## How do antisites in $L1_0$ FePt respond to a change?

An $L1_0$ FePt layer in a magnetic memory cell, treated as a bulk crystal, equilibrates at 800 K with $x_\mathrm{Pt}=1/2$. Predict how its antisite fractions and the curvature of its Gibbs energy respond when one condition changes.

### Model

Let A = Fe and B = Pt. Sublattice ′ belongs to A and ″ to B, with equally many sites and no vacancies. The end-member energies $G_{ij}$ (*i* on ′, *j* on ″) are per mole of formula units, that is, two moles of atoms. Write $u=y_B'$, $v=y_A''$ and $d=x_B-1/2=(u-v)/2$.

Independent defects require the $uv$ term of the energy to vanish, so $G_{BA}=G_{AA}+G_{BB}-G_{AB}$. For dilute antisites, per mole of formula units,

$$G_f=G_{AB}+u(G_{BB}-G_{AB})+v(G_{AA}-G_{AB})+RT(u\ln u-u+v\ln v-v).$$

Minimising at fixed $d$ (so $\mathrm du=\mathrm dv$) gives

$$uv=\alpha^2=e^{-W/RT},\qquad W=G_{AA}+G_{BB}-2G_{AB}.$$

With $s=\sqrt{\alpha^2+d^2}$, it follows that $u=s+d$ and $v=s-d$. Substitution gives, per mole of atoms,

$$G=\frac{G_{AB}}2+\frac d2(G_{BB}-G_{AA})+RT\left[d\,\operatorname{asinh}\frac d\alpha-s\right].$$

Since $\partial G/\partial x_B=\mu_B-\mu_A$,

$$d=\alpha\sinh\theta,\qquad \theta=\frac{\Delta(\mu_B-\mu_A)}{RT},\qquad \frac{\partial^2G}{\partial x_B^2}=\frac{RT}{s},$$

where $\Delta$ is counted from $d=0$. From $\mu_B=G+(1-x_B)\,\partial G/\partial x_B$ one finds $\Delta\mu_B=RT[\theta/2-(s-\alpha)]$, so $\theta=2\Delta\mu_B/RT$ to first order in $\theta$.

We assume $W=$ 60 kJ/mol, independent of temperature. The numbers below are therefore the model's.

### Reason first

1. **Heat to 900 K.** An antisite pair costs $W>0$, so both fractions rise. The logarithmic slope of $RT/\alpha$ with respect to $T$ is $1-W/2RT$, which is negative here: the curvature falls.
2. **Raise $x_\mathrm{Pt}$ to 0.51.** Pt antisites increase. The product $uv$ is fixed, so Fe antisites decrease by the same factor. The curvature falls because $s$ grows.
3. **Raise $G_{BB}$ by 4 kJ/mol,** with $G_{BA}$ following the independence condition. Pt antisites cost more, yet at $d=0$ both kinds decrease equally, because $u=v$. The factor is $e^{-\delta/2RT}$, with $\delta$ the increase. The curvature rises.
4. **Add 1 GPa of hydrostatic pressure.** Let the exchange volume $\Delta V=\partial W/\partial p$ be constant and positive. Then $W$ rises by $p\,\Delta V$, antisites decrease and the curvature rises. We assume $\Delta V$ is 1% of the molar cell volume $N_Aa^2c$, with $a=$ 2.7268 Å and $c=$ 3.7261 Å (listed for 0.1 GPa), both room-temperature values compiled by Sawada (2023). Then $p\,\Delta V$ is below a tenth of $2RT$, so the effect is small.

### Then calculate

| Case | Pt on Fe sites, % | Fe on Pt sites, % | Curvature, kJ/mol |
|---|---|---|---|
| Start | 1.10 | 1.10 | 605 |
| 1. Hotter | 1.82 | 1.82 | 412 |
| 2. Pt-rich | 2.49 | 0.486 | 448 |
| 3. Higher $G_{BB}$ | 0.814 | 0.814 | 817 |
| 4. Pressure | 1.09 | 1.09 | 613 |

- Heating multiplies both antisite fractions by 1.65.
- Excess Pt multiplies one fraction by 2.26 and divides the other by the same factor. It raises $\mu_\mathrm{Pt}-\mu_\mathrm{Fe}$ by 5.43 kJ/mol.
- The higher $G_{BB}$ multiplies both fractions by 0.740. It also tilts the Gibbs energy curve: its slope at $d=0$ rises by $\delta/2=$ 2.00 kJ/mol.
- Pressure lowers both fractions by 1.25% of their starting value.

The curves for the two kinds of antisite cross at $x_\mathrm{Pt}=1/2$, and the crossing lies higher at 900 K than at 800 K. Plotted are both antisite fractions against platinum content at these two temperatures, with $W$ fixed at 60 kJ/mol. Excess Pt raises one fraction and lowers the other, whereas heating raises both at every composition shown.

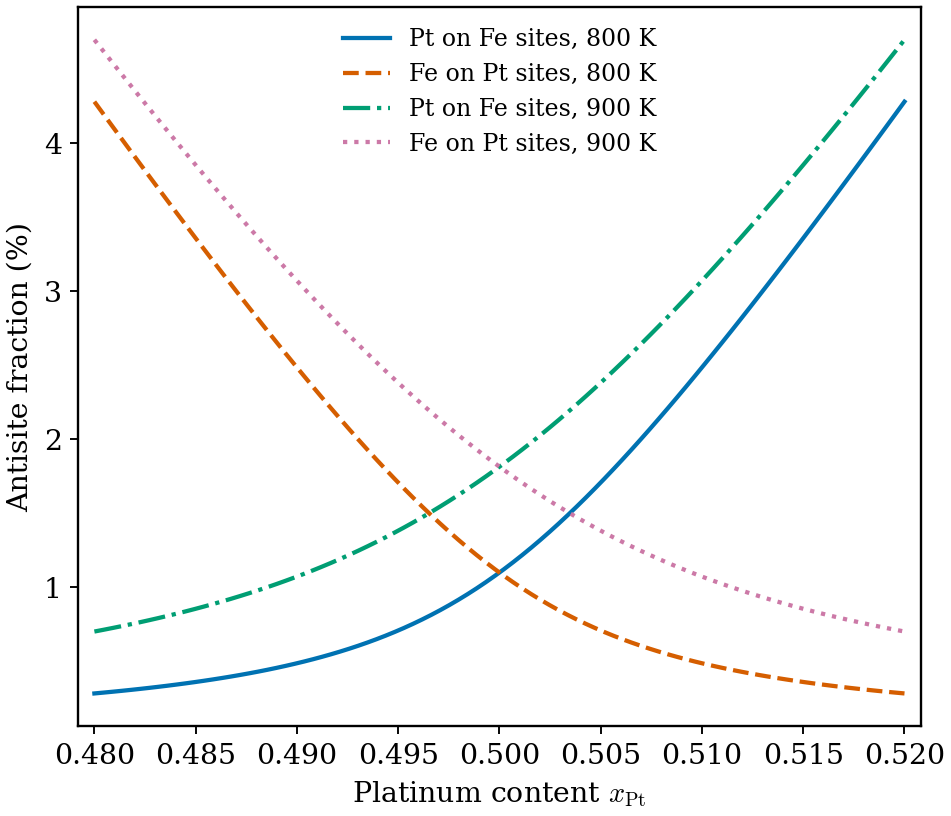

